Dear colleague,

The broadening of a critical point and the phonon-induced shift of its energy come from one complex function, the electron self-energy. Below I derive the width, its temperature law and the integral that turns the width function into the Fan part of the shift. I then evaluate all three for a model of the direct gap of diamond.

## Premises and conventions

1. The crystal is an insulator at fixed volume. Band states have energies $\varepsilon_{n\mathbf k}$ and occupations $f=0$ (conduction) or $f=1$ (valence).
2. Phonons are harmonic, with energies $\hbar\omega_{\mathbf q\nu}$ and Bose occupations $n_{\mathbf q\nu}=1/(e^{\hbar\omega_{\mathbf q\nu}/k_BT}-1)$. The displacement operator is $A_{\mathbf q\nu}=a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}$. Displacements are measured from the mean atomic positions, so $\langle A_{\mathbf q\nu}\rangle=0$.
3. The electron-phonon Hamiltonian has a part $H_1$, linear in the displacements, and a part $H_2$, quadratic in them. The linear part is
$$H_1=\sum_{nm\mathbf k\mathbf q\nu} g_{mn\nu}(\mathbf k,\mathbf q)\,c^\dagger_{m\mathbf k+\mathbf q}c_{n\mathbf k}A_{\mathbf q\nu},$$
where $g$ is an energy that includes the factor (number of cells)$^{-1/2}$.
4. The self-energy is kept to second order in the displacements. Within a degenerate set of bands the basis is the one in which it is diagonal.
5. The retarded self-energy is written $\Sigma=\mathrm{Re}\,\Sigma-i\Gamma$. With this sign $\Gamma\ge 0$ is a **half** width at half maximum, in energy units.

I fix one state $n\mathbf k$, call its energy $\varepsilon$ and its operator $c$, and collect the labels of a scattering channel in $s=(m,\mathbf q,\nu)$. Then $\varepsilon_s=\varepsilon_{m\mathbf k+\mathbf q}$, and $g_s$, $\omega_s$, $n_s$, $f_s$ are the matching quantities.

## Step 1: two contributions to the self-energy

The retarded propagator is
$$G(t)=-\frac{i}{\hbar}\theta(t)\langle\{c(t),c^\dagger(0)\}\rangle,\qquad G(E)=\int dt\,e^{iEt/\hbar}G(t).$$
The equation of motion is $i\hbar\dot c=[c,H]=\varepsilon c+\eta$ with $\eta=[c,H_1+H_2]$. Differentiating $G$ with respect to its first time gives
$$(E-\varepsilon)G(E)=1+F(E),$$
where $F(t)=-(i/\hbar)\theta(t)\langle\{\eta(t),c^\dagger(0)\}\rangle$. The step function supplied the 1, since $\{c,c^\dagger\}=1$. Differentiating $F$ with respect to its second time, with $-i\hbar\dot c^\dagger=\varepsilon c^\dagger+\eta^\dagger$, gives
$$(E-\varepsilon)F(E)=\langle\{\eta,c^\dagger\}\rangle+M(E),$$
where $M(t)=-(i/\hbar)\theta(t)\langle\{\eta(t),\eta^\dagger(0)\}\rangle$. Here and below $E$ carries an infinitesimal positive imaginary part $i0$. With $G_0=1/(E-\varepsilon)$ the two equations combine to
$$G=G_0+G_0\left[\langle\{\eta,c^\dagger\}\rangle+M(E)\right]G_0 .$$
Dyson's equation, expanded to second order in the displacements, reads $G=G_0+G_0\Sigma G_0$. To that order, therefore,
$$\Sigma(E)=\langle\{\eta,c^\dagger\}\rangle+M(E).$$

## Step 2: the Debye-Waller term adds no width

The commutator $[c,H_1+H_2]$ replaces $c$ by a sum of electron operators, each multiplied by a matrix element of the perturbation. The anticommutator with $c^\dagger$ then selects the diagonal element. Its linear part averages to zero by premise 2. In the quadratic part the average leaves the terms $D_{\mathbf q\nu}A^\dagger_{\mathbf q\nu}A_{\mathbf q\nu}$, so that
$$\langle\{\eta,c^\dagger\}\rangle=\Sigma^{DW}=\sum_{\mathbf q\nu}D_{\mathbf q\nu}(2n_{\mathbf q\nu}+1).$$
The diagonal element of a Hermitian operator is Hermitian in the phonon space, and $A^\dagger A$ is Hermitian too. Hence $D_{\mathbf q\nu}$ is real. The Debye-Waller term is a real number independent of $E$: it moves the level and contributes nothing to $\Gamma$.

## Step 3: the Fan term

In $M$ the second-order contribution comes from $H_1$ alone. Hermiticity of $H_1$ gives $\eta=\sum_s g_s^*A_s^\dagger c_s$. To this order the averages are those of free electrons and phonons, and they factorise:
$$\langle c_s(t)c_s^\dagger(0)\rangle=(1-f_s)e^{-i\varepsilon_st/\hbar},\qquad \langle c_s^\dagger(0)c_s(t)\rangle=f_se^{-i\varepsilon_st/\hbar},$$
$$\langle A_s^\dagger(t)A_s(0)\rangle=(n_s+1)e^{-i\omega_st}+n_se^{i\omega_st},$$
$$\langle A_s(0)A_s^\dagger(t)\rangle=n_se^{-i\omega_st}+(n_s+1)e^{i\omega_st}.$$
The first phonon average multiplies $1-f_s$ and the second multiplies $f_s$. The coefficient of $e^{-i\omega_st}$ is then $(1-f_s)(n_s+1)+f_sn_s=n_s+1-f_s$, and that of $e^{i\omega_st}$ is $(1-f_s)n_s+f_s(n_s+1)=n_s+f_s$. The time integral needed is
$$-\frac{i}{\hbar}\int_0^\infty dt\,e^{i(E-x+i0)t/\hbar}=\frac{1}{E-x+i0},$$
and the Fan self-energy follows:
$$\Sigma^{F}(E)=\sum_s|g_s|^2\left[\frac{n_s+1-f_s}{E-\varepsilon_s-\hbar\omega_s+i0}+\frac{n_s+f_s}{E-\varepsilon_s+\hbar\omega_s+i0}\right].$$

## Step 4: the width

The identity $1/(y+i0)=P(1/y)-i\pi\delta(y)$, with $P$ the principal value, gives $\Gamma(E)=-\mathrm{Im}\,\Sigma^F(E)$ as
$$\Gamma(E)=\pi\sum_s|g_s|^2\left[(n_s+1-f_s)\,\delta(E-\varepsilon_s-\hbar\omega_s)+(n_s+f_s)\,\delta(E-\varepsilon_s+\hbar\omega_s)\right].$$

Take a conduction state more than one phonon energy above the valence band, and set $E=\varepsilon$. No filled state then satisfies either delta function, so $f_s=0$ and
$$\Gamma_c=\pi\sum_s|g_s|^2\left[(n_s+1)\,\delta(\varepsilon-\varepsilon_s-\hbar\omega_s)+n_s\,\delta(\varepsilon-\varepsilon_s+\hbar\omega_s)\right].$$
The first term is phonon emission, which leaves the electron lower by $\hbar\omega_s$. The second is absorption.

For a valence state more than one phonon energy below the conduction band, $f_s=1$ and the weights change places:
$$\Gamma_v=\pi\sum_s|g_s|^2\left[n_s\,\delta(\varepsilon-\varepsilon_s-\hbar\omega_s)+(n_s+1)\,\delta(\varepsilon-\varepsilon_s+\hbar\omega_s)\right].$$
A hole emits a phonon by moving to a higher electron energy. At the top of the valence band no such state exists, the second term vanishes, and the remaining width goes to zero as $T\to0$.

## Step 5: from the self-energy to the critical point

If $\Sigma^F$ is differentiable at $\varepsilon$, replacing $\Sigma^F(E)$ by $\Sigma^F(\varepsilon)$ in $G=1/(E-\varepsilon-\Sigma)$ moves the pole at fourth order in the displacements, because $E-\varepsilon$ is itself of second order at the pole. With the pole taken to second order and its residue to zeroth order,
$$G(E)=\frac{1}{E-\varepsilon-\Delta+i\Gamma},\qquad \Delta=\Sigma^{DW}+\mathrm{Re}\,\Sigma^F(\varepsilon),\qquad \Gamma=\Gamma(\varepsilon).$$
The spectral function $-\mathrm{Im}\,G/\pi$ is a Lorentzian of full width $2\Gamma$. In time the amplitude decays as $e^{-\Gamma t/\hbar}$ and the probability as $e^{-2\Gamma t/\hbar}$, so the lifetime is $\tau=\hbar/2\Gamma$.

An optical transition creates an electron and a hole. I assume that they propagate independently. The pair amplitude is then the product of the electron amplitude and the complex conjugate of the valence amplitude:
$$e^{-i(\varepsilon_c+\Delta_c-\varepsilon_v-\Delta_v)t/\hbar}\,e^{-(\Gamma_c+\Gamma_v)t/\hbar}.$$
The half widths add and the shifts subtract:
$$\Gamma_{cp}=\Gamma_c+\Gamma_v,\qquad \Delta_{cp}=\Delta_c-\Delta_v .$$
If both are independent of $\mathbf k$ near the critical point, each pair contributes a term in $1/(E-E_{\mathbf k}-\Delta_{cp}+i\Gamma_{cp})$, where $E_{\mathbf k}$ is the unperturbed transition energy. The resonant response is thus the unperturbed one taken at the complex energy $E-\Delta_{cp}+i\Gamma_{cp}$. The broadening parameter in that line shape is $\Gamma_{cp}$, a half width.

## Step 6: the temperature law

Let all phonons that matter have one energy $\hbar\omega=k_B\Theta$. Define the coupling-weighted density of final conduction states,
$$W(x)=\sum_s|g_s|^2\,\delta(x-\varepsilon_s),$$
which is an energy. For a constant $|g|^2$ it is $|g|^2N(x)$, with $N$ the density of final states. The width of the conduction state becomes
$$\Gamma_c=\pi\left[(n+1)W(\varepsilon-\hbar\omega)+nW(\varepsilon+\hbar\omega)\right].$$
If $W$ is linear between the two final energies, with slope $W'$, this is
$$\Gamma_c=\pi W(\varepsilon)(2n+1)-\pi\hbar\omega W'.$$
The slope adds a temperature-independent offset and leaves the thermal increase $2\pi nW(\varepsilon)$ untouched. If $W$ is constant over that interval the offset vanishes, and
$$\Gamma_c(T)=\Gamma_1\left[1+\frac{2}{e^{\Theta/T}-1}\right]=\Gamma_1\coth\frac{\Theta}{2T},\qquad \Gamma_1=\pi W(\varepsilon).$$
$\Gamma_1$ is the width at $T=0$, caused by spontaneous emission. For $T\gg\Theta$ the law tends to $2\Gamma_1T/\Theta$, a straight line that extrapolates to zero width at $T=0$.

At what temperature does the width leave its zero-point value and approach the straight line? The plot shows $\Gamma_c/\Gamma_1$ against $T/\Theta$ for constant $W$, together with the two limits. The limits cross at $T=\Theta/2$, where the width is 1.31 $\Gamma_1$, and at $T=\Theta$ the width is still 8.2 % above the straight line.

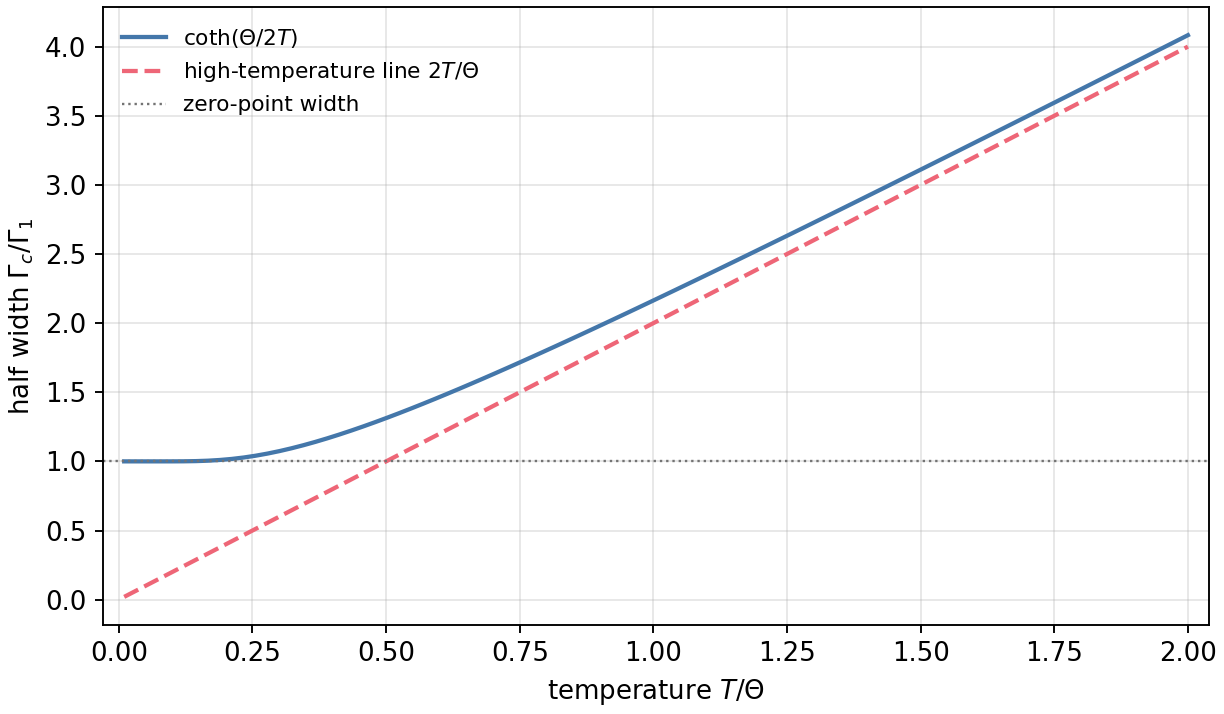

## Step 7: the Kramers-Kronig link

Compare $\Gamma(E)$ in Step 4 with $\Sigma^F(E)$ in Step 3. Each delta function sits at the energy of one pole and carries $\pi$ times its weight. Therefore
$$\Sigma^F(E)=\frac1\pi\int_{-\infty}^{\infty}dE'\,\frac{\Gamma(E')}{E-E'+i0},$$
and the real part is
$$\boxed{\;\mathrm{Re}\,\Sigma^F(E)=\frac1\pi\,P\!\int_{-\infty}^{\infty}dE'\,\frac{\Gamma(E')}{E-E'}\;}$$
Since $\Gamma(E')\ge0$, the sign can be read off directly: width at energies $E'$ above $E$ pushes the level down, and width at energies below $E$ pushes it up.

Two points matter when you use this with data.

- $\Gamma(E')$ is the width function of **one fixed state** $n\mathbf k$, with its own matrix elements $g_s$, followed over all energies $E'$. The widths of other critical points contain other matrix elements and cannot be inserted for it.
- The integral gives the Fan shift. The real constant $\Sigma^{DW}$ leaves no trace in $\Gamma$ and has to be added separately.

For the critical point, the Fan shift is the integral for the conduction state at $E=\varepsilon_c$ minus the integral for the valence state at $E=\varepsilon_v$.

## Step 8: a band for which the integral closes

Let $W(x)=W_0$ in a band that extends from $u$ below the state to $v$ above it, and zero elsewhere, with $u,v>\hbar\omega$. The width function is then a sum of two rectangles:

- height $\pi W_0(n+1)$ for $\varepsilon-u+\hbar\omega<E'<\varepsilon+v+\hbar\omega$ (emission);
- height $\pi W_0n$ for $\varepsilon-u-\hbar\omega<E'<\varepsilon+v-\hbar\omega$ (absorption).

Both contain $E'=\varepsilon$, so $\Gamma_c=\pi W_0(2n+1)$, which is the law of Step 6 with $\Gamma_1=\pi W_0$. For $p<\varepsilon<r$ the principal value is
$$P\!\int_p^r\frac{dE'}{\varepsilon-E'}=\ln\frac{\varepsilon-p}{r-\varepsilon},$$
since the logarithms of the excluded interval cancel. Applied to both rectangles it gives
$$\mathrm{Re}\,\Sigma^F=\frac{\Gamma_1}{\pi}\left[(n+1)\ln\frac{u-\hbar\omega}{v+\hbar\omega}+n\ln\frac{u+\hbar\omega}{v-\hbar\omega}\right].$$
Collecting the terms in $n$,
$$\mathrm{Re}\,\Sigma^F=\frac{\Gamma_1}{\pi}\left[\ln\frac{u-\hbar\omega}{v+\hbar\omega}+n\ln\frac{u^2-(\hbar\omega)^2}{v^2-(\hbar\omega)^2}\right].$$
The thermal part of the width is $\Gamma_c(T)-\Gamma_1=2n\Gamma_1$. Dividing the thermal part of the shift by it removes both $n$ and $\Gamma_1$:
$$\frac{\mathrm{Re}\,\Sigma^F(T)-\mathrm{Re}\,\Sigma^F(0)}{\Gamma_c(T)-\Gamma_c(0)}=\frac{1}{2\pi}\ln\frac{u^2-(\hbar\omega)^2}{v^2-(\hbar\omega)^2}.$$
In this model a plot of Fan shift against width, with temperature as the parameter, is a straight line. Its slope is negative for $u<v$. For $u=v$ the slope is zero: the state broadens on heating while its Fan shift stays at the zero-point value. With one phonon energy the Debye-Waller term is also proportional to $2n+1$. It keeps the line straight and adds $\Sigma^{DW}(0)/\Gamma_1$ to the slope.

## Numerical illustration: a model of the direct gap of diamond

I give every phonon the TO frequency of diamond, 1332 cm$^{-1}$ (compiled value, arXiv:cond-mat/0412643). This corresponds to $\hbar\omega=$ 165 meV and $\Theta=$ 1916 K.

The rest is a model. The conduction state of the direct gap lies in a flat band of final states with assumed $W_0=$ 20 meV, assumed $u=$ 2 eV and assumed $v=$ 8 eV. Its coupling to valence states is set to zero, and so is all coupling of the valence state of the gap. The critical point then inherits the width and the Fan shift of the conduction state.

At $T=0$ the half width is $\Gamma_1=\pi W_0=$ 62.8 meV, which corresponds to a lifetime $\hbar/2\Gamma_1=$ 5.24 fs. The formulas of Steps 6 and 8 give:

| $T$ (K) | $n$ | half width $\Gamma_{cp}$ (meV) | full width $2\Gamma_{cp}$ (meV) | Fan shift (meV) |
|---|---|---|---|---|
| 0 | 0 | 62.8 | 126 | −29.9 |
| 300 | 0.00168 | 63.0 | 126 | −30.0 |
| 600 | 0.0428 | 68.2 | 136 | −32.2 |
| 900 | 0.135 | 79.8 | 160 | −37.4 |

Between $T=0$ and 900 K the half width grows by 17.0 meV and the Fan shift changes by −7.50 meV. Their ratio is the slope −0.442 of the straight line in Step 8. These widths and shifts belong to the model with its assumed $W_0$, $u$ and $v$. The Debye-Waller shift has to be added to the last column to obtain the full phonon-induced shift at fixed volume.